# Gettering time to a backside layer of finite capacity

A dissolved metal diffuses through a wafer and collects in a thin layer on its back face. This guide derives the time constant of the last stage of that transfer and shows how it depends on the capacity of the layer. At each pause, write down your own answer before reading on.

## Step 1. Premises

The coordinate $x$ runs from the front face, $x=0$, to the back face, $x=L$. The premises are:

1. The dissolved concentration $c(x,t)$ obeys $\partial c/\partial t = D\,\partial^2 c/\partial x^2$ with constant $D$. There is no trapping or precipitation inside the wafer.
2. The front face is closed: $\partial c/\partial x=0$ at $x=0$.
3. The back layer has thickness $d$ and a uniform concentration $C(t)$. Its outer face is closed.
4. For $t>0$ the layer is in local equilibrium with the adjoining wafer, $C(t)=S\,c(L,t)$, with a constant segregation coefficient $S>0$.
5. At $t=0$ the wafer holds the uniform concentration $c_0$ and the layer is empty.

The capacity ratio is
$$H=\frac{S\,d}{L}.$$
At equilibrium $c$ is uniform, so the layer holds $S\,d\,c$ per unit area and the wafer holds $L\,c$. Thus $H$ is the equilibrium ratio of the amount in the layer to the amount in the wafer.

**Pause and predict.** What condition does the layer impose on $c$ at $x=L$?

The flux towards positive $x$ is $-D\,\partial c/\partial x$. Everything that crosses $x=L$ stays in the layer, so $d\,\mathrm dC/\mathrm dt=-D\,\partial c/\partial x$ there. With $C=S\,c(L,t)$,
$$S\,d\,\frac{\partial c}{\partial t}=-D\,\frac{\partial c}{\partial x}\qquad (x=L).$$

## Step 2. Scaled variables

Set $\xi=x/L$, $\theta=Dt/L^2$ and $u=c/c_0$. Multiplying the back condition by $L/(D c_0)$ and using $Sd=HL$ gives the scaled equation and boundary conditions:
$$u_\theta=u_{\xi\xi},\qquad u_\xi(0,\theta)=0,\qquad H\,u_\theta(1,\theta)=-u_\xi(1,\theta).$$
One parameter, $H$, remains.

## Step 3. The decay rates are real and not negative

Try $u=X(\xi)\,e^{-\mu\theta}$. Then
$$-X''=\mu X,\qquad X'(0)=0,\qquad X'(1)=H\mu X(1).$$

**Pause and predict.** Could a mode grow or oscillate in time?

Multiply the differential equation by the complex conjugate $X^*$ and integrate by parts from 0 to 1. The term at $\xi=0$ vanishes, and the term at $\xi=1$ follows from the back condition:
$$\int_0^1|X'|^2\,d\xi=\mu\left[\int_0^1|X|^2\,d\xi+H|X(1)|^2\right].$$
The left side is real and not negative, and the bracket is positive. Hence $\mu\ge 0$, and no mode grows or oscillates. The value $\mu=0$ requires $X'=0$, which is the uniform equilibrium state. Every other mode decays, and we may write $\mu=\lambda^2$ with $\lambda>0$.

## Step 4. The equation for the modes

The solution of $-X''=\lambda^2X$ with $X'(0)=0$ is $X=\cos\lambda\xi$, up to a factor. Its slope at the back is $-\lambda\sin\lambda$.

**Pause and predict.** Insert this into $X'(1)=H\lambda^2X(1)$. What sign does $\tan\lambda$ have?

The condition reads $-\lambda\sin\lambda=H\lambda^2\cos\lambda$, or
$$\sin\lambda=-H\lambda\cos\lambda .$$
If $\cos\lambda$ were zero, $\sin\lambda$ would have to be zero as well, which is impossible. Division by $\cos\lambda$ is therefore allowed:
$$\boxed{\tan\lambda=-H\lambda}$$
In the original variables the mode decays as $e^{-D\lambda^2t/L^2}$, so its rate is $D\lambda^2/L^2$.

## Step 5. Where the roots lie

Since $H\lambda>0$, a root needs $\tan\lambda<0$. For $\lambda>0$ this restricts the roots to the intervals $\left((n-\tfrac12)\pi,\;n\pi\right)$ with $n=1,2,\dots$ Write the condition as
$$H=-\frac{\tan\lambda}{\lambda}.$$
On each interval $-\tan\lambda$ and $1/\lambda$ are both positive and strictly decreasing, so their product is too. It falls from infinity to zero. Each interval therefore contains one root $\lambda_n$ for every $H>0$.

The smallest root lies in $\pi/2<\lambda_1<\pi$, and the slowest time constant is
$$\tau_1=\frac{L^2}{D\lambda_1^2}.$$

**Pause and predict.** Does a layer of larger capacity make $\tau_1$ shorter or longer?

Differentiate $H=-\tan\lambda/\lambda$ and use $\tan\lambda=-H\lambda$:
$$\frac{dH}{d\lambda}=-\frac{1+\tan^2\lambda}{\lambda}+\frac{\tan\lambda}{\lambda^2}
=-\frac{1+H+H^2\lambda^2}{\lambda}.$$
This is negative, so $\lambda_1$ falls and $\tau_1$ grows as $H$ increases. A larger layer lengthens the final approach to equilibrium.

## Step 6. The two limits

**Small capacity.** As $H\to0$, $\lambda_1\to\pi$. The derivative above gives $d\lambda_1/dH=-\pi$ at $H=0$, so $\lambda_1=\pi(1-H)+O(H^2)$ and
$$\tau_1=\frac{L^2}{\pi^2D}\left[1+2H+O(H^2)\right].$$
The mode becomes $\cos\pi\xi$, whose slope vanishes at the back: the back face acts as a closed face.

**Large capacity.** As $H\to\infty$, $\lambda_1\to\pi/2$. Put $\lambda_1=\pi/2+\delta$. Then $\tan\lambda_1=-\cot\delta$, and the root condition becomes $\cot\delta=H(\pi/2+\delta)$. For small $\delta$ this gives $\delta=2/(\pi H)$ to leading order, hence
$$\tau_1=\frac{4L^2}{\pi^2D}\left[1-\frac{8}{\pi^2H}+O(H^{-2})\right].$$
The mode becomes $\cos(\pi\xi/2)$, which vanishes at the back: the back face acts as a perfect sink.

Between these limits the slowest time increases steadily by a factor of 4.

The plot below shows $\tau_1$ against the capacity ratio $H$, in units of the small-capacity limit $L^2/(\pi^2D)$, with $L$ and $D$ held fixed. The curve leaves the closed-face value and approaches the perfect-sink value, and most of the rise falls within a factor of ten on either side of $H=1$.

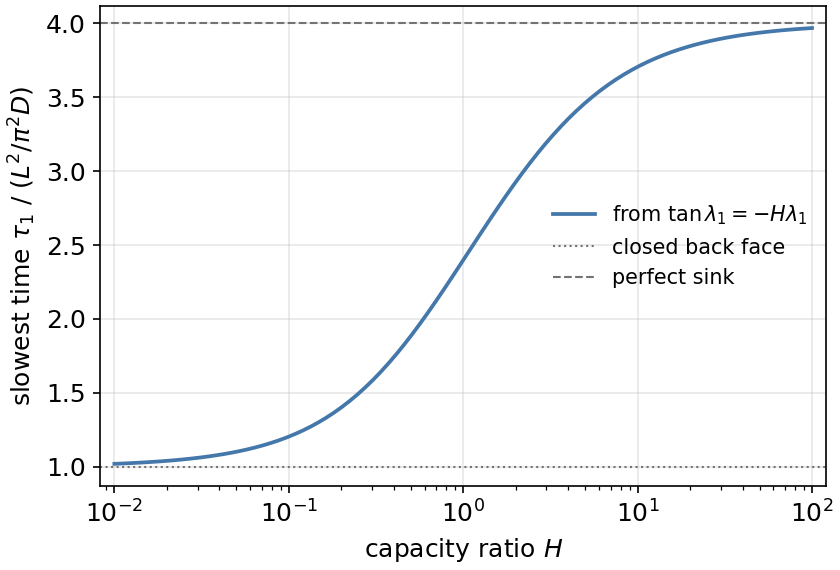

## Step 7. How much metal follows the slowest mode

A time constant matters to the wafer if its mode is present at the start. To find its amplitude, describe a state by the wafer profile $u$ and the scaled layer concentration $w=C/(Sc_0)$. For two states define
$$\langle(u,w),(v,z)\rangle=\int_0^1uv\,d\xi+H\,wz .$$
A mode has $w=X(1)$. Let $X_m$ and $X_n$ be modes with different rates. Multiply the equation for $X_m$ by $X_n$, subtract the same with $m$ and $n$ exchanged, and integrate. The back condition then gives
$$(\mu_m-\mu_n)\left[\int_0^1X_mX_n\,d\xi+H X_m(1)X_n(1)\right]=0,$$
so the modes are orthogonal in this product. For a finite interval and $H>0$, the expansion theorem for regular Sturm–Liouville problems with the eigenvalue in a boundary condition ensures that they form a complete set.

**Pause and predict.** Which pair $(u,w)$ describes the initial state?

It is $(1,0)$: a full wafer and an empty layer. Its product with mode $n$ is
$$\int_0^1\cos\lambda_n\xi\,d\xi=\frac{\sin\lambda_n}{\lambda_n}=-H\cos\lambda_n .$$
The squared norm of the mode is
$$N_n=\frac12+\frac{\sin\lambda_n\cos\lambda_n}{2\lambda_n}+H\cos^2\lambda_n
=\frac{1+H\cos^2\lambda_n}{2},$$
where the root condition was used in the second term. The coefficient of the mode is $-H\cos\lambda_n/N_n$, and the wafer average of the mode is again $-H\cos\lambda_n$. Their product, with $\cos^2\lambda_n=1/(1+H^2\lambda_n^2)$, is
$$B_n=\frac{H^2\cos^2\lambda_n}{N_n}=\frac{2H^2}{1+H+H^2\lambda_n^2}.$$
The uniform mode has squared norm $1+H$ and contributes $1/(1+H)$. The fraction of the metal still in the wafer is therefore
$$f(t)=\frac{1}{1+H}+\sum_{n=1}^{\infty}B_n\,e^{-D\lambda_n^2t/L^2}.$$

Since $B_1>0$, the slowest mode is present, and $\tau_1$ governs the late approach to equilibrium. Parseval's relation for the initial state, whose squared norm is 1, gives
$$\sum_{n=1}^{\infty}B_n=\frac{H}{1+H},$$
which is the fraction finally gettered.

**Pause and predict.** Is a short $\tau_1$ at small $H$ a sign of good gettering?

No. As $H\to0$ the gettered fraction $H/(1+H)$ also tends to zero. The time constant measures how fast equilibrium is approached, while $H$ sets how much metal has left the wafer when it is reached.

For a numerical estimate, keep the first mode and bound the others. They have $\lambda_n>3\pi/2$, and their amplitudes add up to less than $H/(1+H)$. Their joint contribution to $f$ is therefore below
$$\frac{H}{1+H}\,e^{-9\pi^2Dt/(4L^2)}.$$

## Step 8. Numerical illustration

Consider a model of copper dissolved in a silicon wafer of thickness 775 µm, held at 400 °C. The model takes an assumed diffusion coefficient $D$ = 10⁻⁵ cm²/s, an assumed layer thickness $d$ = 1 µm and an assumed segregation coefficient $S$ = 2000. Temperature enters through the values assigned to $D$ and $S$.

The capacity ratio is $H=Sd/L$ = 2.58. The root of $\tan\lambda=-H\lambda$ between $\pi/2$ and $\pi$ is $\lambda_1$ = 1.785.

| Quantity | Value |
|---|---|
| Small-capacity limit, $L^2/(\pi^2D)$ | 60.9 s |
| Slowest time of this wafer, $\tau_1=L^2/(D\lambda_1^2)$ | 189 s |
| Large-capacity limit, $4L^2/(\pi^2D)$ | 243 s |
| Fraction finally gettered, $H/(1+H)$ | 0.721 |

**Pause and predict.** After an anneal of 600 s, is the fraction left in the wafer close to zero or close to $1/(1+H)$?

The equilibrium part is $1/(1+H)$ = 0.279. The first mode adds $B_1e^{-t/\tau_1}$ = 0.0223, and the bound on all the other modes together is 1.7 × 10⁻¹⁰. The model wafer therefore retains a fraction $f$ = 0.302 of its copper, of which the larger part is the equilibrium share that a longer anneal with the same layer would leave in place.